# Axis rotation and valley bending in a dimer search

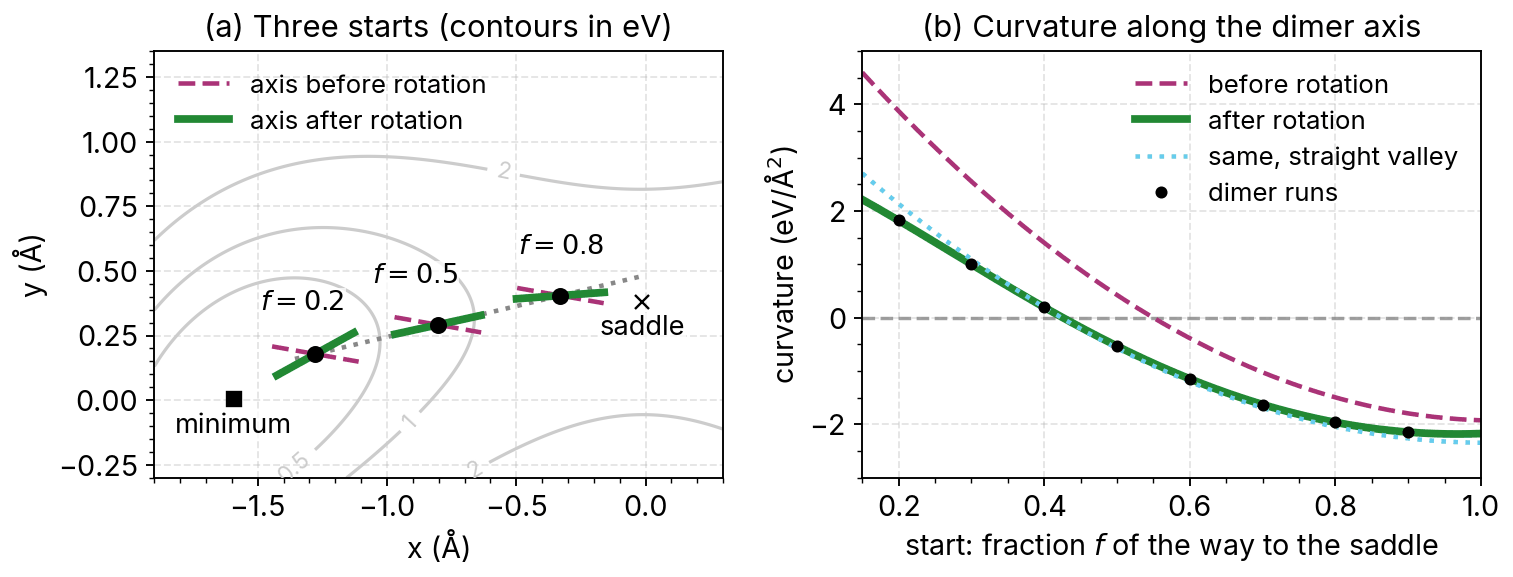

A dimer search probes an energy surface with two close points, turning their axis towards least curvature. It always climbs along that axis; only if the curvature there is negative does it also relax downhill across it. These are first steps on a two-dimensional model surface.

**1. For which starts does rotation change the decision to relax?**

Those between the zero crossings of the green and magenta curves in (b), a window about 0.12 wide in $f$. To its left, every direction curves upwards; to its right, even the unrotated axis finds negative curvature.

**2. Does the valley's bend matter?**

Hardly for the least curvature: from $f=0.3$ to 1, green and dotted blue differ by under 0.2 eV/Å². But the bend turns the soft direction. At $f=0.5$ the magenta axis is 22° off; in a straight valley, soft along $x$, it would be 10° off. That raises the cost of not rotating from about 0.2 to 1.0 eV/Å².

**3. How accurately must the axis be aligned at $f=0.5$?**

Misalignment by $\theta$ adds curvature $\Delta\sin^2\theta$, where $\Delta$ is the stiffest minus the softest curvature. Thus $\Delta\approx0.96/0.144\approx6.7$ eV/Å². A 5° error would add only 0.05 eV/Å², about a tenth of green's depth below zero. Rough alignment secures the sign.

Run time: the run behind this needed 0.07 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
